# Block growth with geometric recovery of the surface

## Statement

Two atomic layer deposition processes, A and B, are run alternately on one surface. A *cycle* is one complete sequence of precursor pulse, purge, coreactant pulse and purge, and a *block* is an unbroken run of cycles of one process. The *uptake* of a cycle is the number of metal atoms that it adds per unit area of substrate. The uptake of an A cycle on a surface of its own material is $g_A>0$. The cycles of a block are counted from $k=1$.

**Block law.** Let the uptake in the $k$-th A cycle after a B block be

$$u_k=g_A\left(1-d\,q^{k-1}\right),\qquad 0<d\le 1,\quad 0<q<1. \tag{1}$$

Here $d$ is the fractional shortfall of the first cycle, and $q$ is the factor by which the shortfall shrinks from one cycle to the next. A block of $m$ cycles then deposits, per unit area,

$$G_m=g_A\,(m-D_m),\qquad D_m=d\,\frac{1-q^m}{1-q}. \tag{2}$$

The quantity $D_m$ is the *deficit* in equivalent cycles, that is, the missing amount $mg_A-G_m$ divided by $g_A$. It increases with $m$ toward the limit $D_\infty$, where

$$D_\infty=\frac{d}{1-q},\qquad D_\infty-D_m=D_\infty\,q^m. \tag{3}$$

The deposit therefore approaches the straight line $g_A(m-D_\infty)$ from above, and this line meets the cycle axis at $m=D_\infty$.

**Surface model.** Equation (1) follows from premises 1 to 3 below, in which the surface consists of A-like and B-like area and each A cycle converts the fraction $1-q$ of the remaining B-like area. The amplitude is $d=\delta\theta_0$, where $\theta_0$ is the B-like fraction at the start of the block and $\delta$ is the fractional shortfall of the uptake on B-like area.

**Periodic supercycles.** A *supercycle* is a block of $m\ge1$ A cycles followed by a block of $n\ge1$ B cycles. Under premise 4 below, a B cycle has the uptake $g_B$ and leaves the fraction $s$ of the A-like area unconverted. When the supercycle is repeated, the deficit of its A block tends to

$$D_*=\frac{\delta}{1-q}\,\frac{(1-q^m)(1-s^n)}{1-q^m s^n}. \tag{4}$$

In this periodic state the fraction of B atoms among the metal atoms deposited in one supercycle is

$$x=\frac{n g_B}{n g_B+g_A\,(m-D_*)}. \tag{5}$$

It exceeds the value $x_0=ng_B/(ng_B+mg_A)$ obtained by counting every cycle at its full uptake, and it decreases toward $x_0$ when both blocks are lengthened at a fixed ratio $m/n$.

## Premises

1. **Saturation and additivity.** Each half-reaction is self-limiting and is run to saturation at a fixed temperature, so that the uptake of a cycle is determined by the state of the surface at its start. The growing area is constant. No cycle removes metal atoms deposited earlier, so that uptakes add.

2. **Two surface states.** Between cycles, each element of the surface is either A-like or B-like, and $\theta$ denotes the B-like fraction of the area. An A cycle adds $g_A$ atoms per unit of A-like area and $g_A(1-\delta)$ atoms per unit of B-like area, with $0<\delta\le1$. These amounts do not depend on the state of neighbouring elements or on the layers underneath.

3. **Recovery at a constant fraction.** An A cycle converts the fraction $1-q$ of the B-like area present at its start into A-like area, and it leaves A-like area A-like. The number $q$, with $0<q<1$, is the same in every cycle. An element converted during a cycle takes up material as an A-like element from the next cycle on.

4. **Action of the B cycles.** A B cycle adds $g_B>0$ atoms of its own metal per unit area on either kind of surface. It converts the fraction $1-s$ of the A-like area present at its start into B-like area, and it leaves B-like area B-like. The number $s$, with $0<s<1$, is the same in every cycle.

Equations (2) and (3) require equation (1) and the additivity of uptakes, whatever mechanism produces (1). Equations (4) and (5) require all four premises.

## Proof of the block law

### The uptake of a single cycle

Let $\theta_k$ be the B-like fraction after $k$ cycles of the A block, and let the preceding B block leave the fraction $\theta_0$, with $0<\theta_0\le1$. By premise 3, cycle $k$ removes $(1-q)\theta_{k-1}$ from the B-like fraction and adds nothing to it. Hence

$$\theta_k=\theta_{k-1}-(1-q)\,\theta_{k-1}=q\,\theta_{k-1},$$

and induction on $k$ gives

$$\theta_k=\theta_0\,q^k. \tag{6}$$

Cycle $k$ acts on the surface left by cycle $k-1$. By premise 2 its uptake is the sum of the contributions of the two kinds of area:

$$u_k=g_A(1-\theta_{k-1})+g_A(1-\delta)\,\theta_{k-1}=g_A\left(1-\delta\,\theta_{k-1}\right).$$

Inserting (6) gives $u_k=g_A(1-\delta\theta_0q^{k-1})$, which is (1) with $d=\delta\theta_0$. The ranges of $\delta$ and $\theta_0$ give $0<d\le1$, so no uptake is negative. The preceding B block enters through $\theta_0$ and thus sets the amplitude $d$, while the ratio $q$ is fixed by the A cycle.

### The sum over the block

By additivity the deposit of the block is

$$G_m=\sum_{k=1}^{m}u_k=g_A\left(m-d\,S_m\right),\qquad S_m=\sum_{k=1}^{m}q^{k-1}.$$

To evaluate $S_m$, multiply it by $q$ and subtract the product from $S_m$. The powers $q,\dots,q^{m-1}$ occur in both sums and cancel:

$$(1-q)\,S_m=\left(1+q+\dots+q^{m-1}\right)-\left(q+q^2+\dots+q^m\right)=1-q^m.$$

Since $q\ne1$, division by $1-q$ gives $S_m=(1-q^m)/(1-q)$. With $D_m=dS_m$ this is (2). The formula gives $G_0=0$ for the empty block and $G_1=g_A(1-d)=u_1$ for a single cycle. The summation makes no use of the sign of $d$, so (2) also holds for a negative $d$, for which it describes a surplus. All inequalities below are stated for $0<d\le1$.

### The long-block limit

Each added cycle raises the deficit by

$$D_{m+1}-D_m=d\,q^m>0,$$

so the sequence $D_m$ is strictly increasing. Because $0<q<1$, the power $q^m$ tends to zero as $m\to\infty$, and (2) gives the limit $D_\infty=d/(1-q)$. Equation (2) can then be written $D_m=D_\infty(1-q^m)$, which is the second part of (3). Substitution into $G_m$ separates the deposit into a straight line and a decaying remainder:

$$G_m=g_A\,(m-D_\infty)+g_AD_\infty\,q^m. \tag{7}$$

The remainder is positive and tends to zero, so the line is approached from above. This completes the proof of the block law.

The two factors of $D_\infty$ have separate meanings in the surface model. Of the area that is B-like at the start, the fraction converted in cycle $k$ is $q^{k-1}-q^k=(1-q)q^{k-1}$, and this area has passed through $k$ cycles of reduced uptake. The geometric series may be differentiated term by term for $0<q<1$, which gives $\sum_{k\ge1}kq^{k-1}=(1-q)^{-2}$. The mean number of cycles of reduced uptake is therefore

$$\bar k=\sum_{k=1}^{\infty}k\,(1-q)\,q^{k-1}=\frac{1}{1-q}.$$

Thus $D_\infty=\theta_0\,\delta\,\bar k$ is the product of the affected area fraction, the shortfall per cycle on that area, and the mean number of cycles for which the shortfall lasts.

## Consequences for a single block

### Bounds and mean growth per cycle

For $m\ge1$ the sum $S_m$ has $m$ positive terms, of which the first equals 1 and none exceeds 1. Together with the approach to $D_\infty$ from below, this gives

$$d\le D_m\le m\,d,\qquad D_m<D_\infty. \tag{8}$$

The mean growth per cycle of the block follows from (2):

$$\frac{G_m}{m}=g_A\left(1-\frac{D_m}{m}\right). \tag{9}$$

By (1) the uptake $u_{m+1}$ exceeds every earlier uptake and hence exceeds their mean, so $G_m/m$ increases strictly with $m$. Its fractional shortfall $D_m/m$ behaves as $D_\infty/m$ for long blocks, whereas the fractional shortfall of the last cycle is $dq^{m-1}$. The mean thus recovers as an inverse power of the block length, and the single cycle recovers geometrically. No uptake exceeds $g_A$, so later cycles do not make up the missing amount.

### Block length for a given tolerance

Let $\varepsilon$ be a tolerance with $0<\varepsilon<d$. The uptake of cycle $k$ lies within the fraction $\varepsilon$ of $g_A$ when $dq^{k-1}\le\varepsilon$. By (3), the deficit lies within the fraction $\varepsilon$ of its limit when $q^m\le\varepsilon$. Taking logarithms and dividing by the negative number $\ln q$ reverses both inequalities. The smallest whole numbers that satisfy them are

$$k_\varepsilon=\left\lceil 1+\frac{\ln(\varepsilon/d)}{\ln q}\right\rceil,\qquad m_\varepsilon=\left\lceil\frac{\ln\varepsilon}{\ln q}\right\rceil, \tag{10}$$

where $\lceil z\rceil$ is the smallest integer not less than $z$.

### Parameters from three block totals

The asymptote in (7) fixes $g_A$ and the ratio $d/(1-q)$, but it does not separate $d$ from $q$. To separate them, take the totals of three blocks of $L$, $2L$ and $3L$ cycles, with $L\ge1$, each grown on the same starting surface. Put $Q=q^L$ and form the increments $\Delta_j=G_{jL}-G_{(j-1)L}$ for $j=1,2,3$, with $G_0=0$. Equation (7) gives

$$\Delta_j=Lg_A-C\,Q^{j-1},\qquad C=g_AD_\infty(1-Q)>0. \tag{11}$$

The constant $Lg_A$ cancels from the differences

$$\Delta_2-\Delta_1=C(1-Q),\qquad \Delta_3-\Delta_2=CQ(1-Q),$$

whose ratio is $Q$. Subtracting the first difference from the second, and expanding the products of the increments, gives

$$\Delta_1-2\Delta_2+\Delta_3=-C(1-Q)^2,\qquad \Delta_1\Delta_3-\Delta_2^2=-Lg_A\,C(1-Q)^2.$$

The ratio of these two expressions isolates $Lg_A$, and (11) with $j=1$ then yields $D_\infty$:

$$Q=\frac{\Delta_3-\Delta_2}{\Delta_2-\Delta_1},\qquad g_A=\frac{\Delta_1\Delta_3-\Delta_2^2}{L\,(\Delta_1-2\Delta_2+\Delta_3)},\qquad D_\infty=\frac{L-\Delta_1/g_A}{1-Q}. \tag{12}$$

The remaining parameters are $q=Q^{1/L}$ and $d=(1-q)D_\infty$. Three such totals therefore determine all three parameters of (1).

### A straight line through two block totals

The line through the totals at $L$ and $2L$ cycles has the slope $g_{\rm app}=\Delta_2/L$ and passes through $G_L=\Delta_1$. It meets the cycle axis at $m_{\rm app}=L-\Delta_1/g_{\rm app}=L(\Delta_2-\Delta_1)/\Delta_2$. With (11) and $D_L=D_\infty(1-Q)$, these apparent values become

$$g_{\rm app}=g_A\left(1-\frac{QD_L}{L}\right),\qquad m_{\rm app}=D_\infty\,\frac{L\,(1-Q)^2}{L-QD_L}. \tag{13}$$

The first relation shows that $g_{\rm app}<g_A$. In the second, the denominator is positive because $D_L\le L$ by (8) and $Q<1$. The inequality $m_{\rm app}<D_\infty$ is therefore equivalent to $L(1-Q)^2<L-QD_L$, which reduces to $D_L<L(2-Q)$. This holds because $D_L\le L$ and $2-Q>1$. The line through the two totals thus underestimates both the steady uptake and the limiting deficit, and both errors vanish as $L\to\infty$.

## Proof of the supercycle results

### The periodic surface state

Let $\varphi_j$ be the B-like fraction at the start of the A block of supercycle $j$, with $j=0,1,2,\dots$ By (6), the A block leaves the B-like fraction $q^m\varphi_j$ and hence the A-like fraction $1-q^m\varphi_j$. By premise 4, each B cycle multiplies the A-like fraction by $s$, so the B block multiplies it by $s^n$. The next A block therefore starts from

$$\varphi_{j+1}=1-s^n\left(1-q^m\varphi_j\right)=1-s^n+q^ms^n\,\varphi_j. \tag{14}$$

A periodic state is a fixed point of (14). Setting $\varphi_{j+1}=\varphi_j=\varphi_*$ gives a linear equation with the single solution

$$\varphi_*=\frac{1-s^n}{1-q^ms^n}. \tag{15}$$

The numerator is positive and smaller than the denominator, so $0<\varphi_*<1$. Subtracting the fixed-point equation from (14) gives $\varphi_{j+1}-\varphi_*=q^ms^n(\varphi_j-\varphi_*)$, and by induction

$$\varphi_j-\varphi_*=\left(q^ms^n\right)^j\,(\varphi_0-\varphi_*).$$

Since $q^ms^n<1$, the periodic state is approached from every starting surface.

### Deficit and composition

In the periodic state each A block starts from $\theta_0=\varphi_*$, so the block law applies with $d=\delta\varphi_*$. Inserting (15) into (2) gives (4). For $n\to\infty$ the fraction $\varphi_*$ tends to 1, and (4) reduces to (2) with $d=\delta$. For $m\to\infty$ at fixed $n$, the deficit tends to $\delta(1-s^n)/(1-q)$.

One periodic supercycle deposits $g_A(m-D_*)$ metal atoms of A and $ng_B$ metal atoms of B per unit area, which gives (5). Because $D_*>0$, the denominator of (5) is smaller than $ng_B+mg_A$, and therefore $x>x_0$.

### Dependence on the period at a fixed cycle ratio

Define the positive constants $\kappa=-\ln q$ and $\mu=-\ln s$. Bringing the right-hand side to a common denominator verifies the identity

$$\frac{1-q^ms^n}{(1-q^m)(1-s^n)}=\left(\frac{1}{1-q^m}-\frac12\right)+\left(\frac{1}{1-s^n}-\frac12\right).$$

Each bracket has the form $1/(1-e^{-z})-\tfrac12=\tfrac12\coth(z/2)$, with $z=\kappa m$ or $z=\mu n$. Equation (4) thus becomes

$$\frac{m}{D_*}=\frac{(1-q)\,m}{2\delta}\left[\coth\frac{\kappa m}{2}+\coth\frac{\mu n}{2}\right]. \tag{16}$$

Now multiply both $m$ and $n$ by a common factor $\lambda$. Each of the two terms in (16) is then a positive constant times $y\coth y$, with $y$ proportional to $\lambda$. For $y>0$,

$$\frac{\mathrm d}{\mathrm dy}\,(y\coth y)=\frac{\sinh 2y-2y}{2\sinh^2y}>0,$$

because $\sinh z>z$ for positive $z$. Moreover $y\coth y>y$, so $m/D_*$ increases strictly and without bound as $\lambda$ grows. The relative deficit $D_*/m$ therefore decreases strictly to zero. Dividing the numerator and denominator of (5) by $m$ gives

$$x=\frac{(n/m)\,g_B}{(n/m)\,g_B+g_A\,(1-D_*/m)}.$$

At fixed $n/m$ this is an increasing function of $D_*/m$ that equals $x_0$ at $D_*/m=0$. Hence $x$ decreases strictly toward $x_0$ as the blocks are lengthened, which completes the proof.

## Numerical illustration: TiO₂ after an Al₂O₃ block

Let A deposit TiO₂ and B deposit Al₂O₃, with uptakes counted in Ti and Al atoms. The assumed parameters of the model are $g_A$ = 1.5 nm⁻², $g_B$ = 4 nm⁻², $\delta$ = 0.6, $q$ = 0.75 and $s$ = 0.4. All results below rest on these assumptions and are results of the model.

To express a deposit as a length, define its rutile-equivalent thickness $t_m=G_m/\rho$ as the thickness that the same number of Ti atoms would occupy in a rutile crystal. The rutile structure type has two formula units in a tetragonal cell, so $\rho=2/(a^2c)$. The compiled lattice constants at 295 K, $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987), give $\rho$ = 32.0 nm⁻³. One cycle at full uptake then corresponds to $g_A/\rho$ = 0.0468 nm.

First let the Al₂O₃ block be assumed to leave the whole surface B-like, so that $\theta_0$ = 1 and $d$ = 0.60. By (3) the limiting deficit is $D_\infty$ = 2.40 equivalent cycles. This amounts to 3.60 missing Ti atoms per nm², or 0.112 nm of equivalent thickness. Equations (1), (2) and (9) give the following values for TiO₂ blocks of increasing length.

| $m$ | $u_m/g_A$ | $D_m$ | $G_m$ (nm⁻²) | $t_m$ (nm) | $G_m/(mg_A)$ |
|---|---|---|---|---|---|
| 1 | 0.400 | 0.600 | 0.60 | 0.019 | 0.400 |
| 2 | 0.550 | 1.050 | 1.43 | 0.044 | 0.475 |
| 5 | 0.810 | 1.830 | 4.75 | 0.148 | 0.634 |
| 10 | 0.955 | 2.265 | 11.60 | 0.362 | 0.774 |
| 20 | 0.997 | 2.392 | 26.41 | 0.824 | 0.880 |
| 40 | 1.000 | 2.400 | 56.40 | 1.760 | 0.940 |

For the tolerance $\varepsilon$ = 0.01, equation (10) gives $k_\varepsilon$ = 16 and $m_\varepsilon$ = 17. In a block of 16 cycles the last cycle thus meets the tolerance, while the mean growth per cycle still falls short of $g_A$ by the fraction 0.148, more than ten times the tolerance.

By (13), the straight line through the totals at 5 and 10 cycles has the slope 1.37 nm⁻² per cycle and meets the cycle axis at 1.53 cycles. Both values lie below those of the asymptote. Adding the total at 15 cycles and applying (12) with $L=5$ returns $g_A$ = 1.50 nm⁻², $q$ = 0.75 and $D_\infty$ = 2.40.

Equation (7) separates the deposit into a straight line and a decaying remainder, and the plot shows both $G_m$ and that line for $g_A$ = 1.5 nm⁻², $d$ = 0.60 and $q$ = 0.75, with $m$ treated as continuous. The deposit starts with a reduced slope and approaches from above the asymptote, which crosses zero at $D_\infty$ = 2.40 cycles. The remainder is still appreciable at 5 cycles, so the line through the totals at 5 and 10 cycles is less steep and crosses zero earlier, at 1.53 cycles.

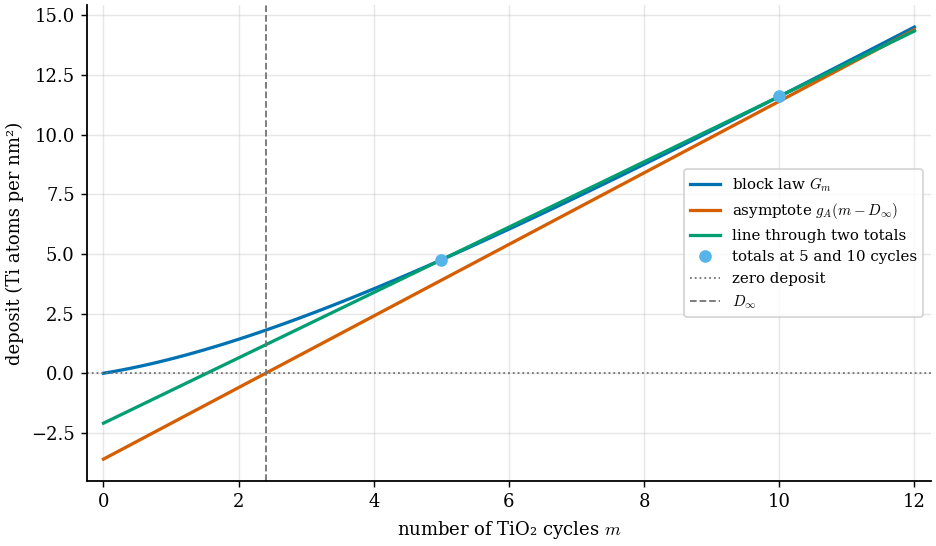

Now let the same two processes alternate periodically with four TiO₂ cycles for each Al₂O₃ cycle. Counting every cycle at full uptake gives the Al fraction $x_0$ = 0.400 of the metal atoms for every period. Equations (15), (4) and (5) give the following periodic states.

| $m$ | $n$ | $\varphi_*$ | $D_*$ | $D_*/m$ | $x$ |
|---|---|---|---|---|---|
| 4 | 1 | 0.687 | 1.127 | 0.282 | 0.481 |
| 8 | 2 | 0.854 | 1.844 | 0.230 | 0.464 |
| 20 | 5 | 0.990 | 2.368 | 0.118 | 0.431 |
| 40 | 10 | 1.000 | 2.400 | 0.060 | 0.415 |

The deficit per TiO₂ block rises with the period but stays below $\delta/(1-q)$ = 2.40 equivalent cycles, while the deficit per cycle falls. At an unchanged cycle ratio, the Al fraction of the model film therefore drops from 0.481 for the shortest period to 0.415 for a period of ten times as many cycles.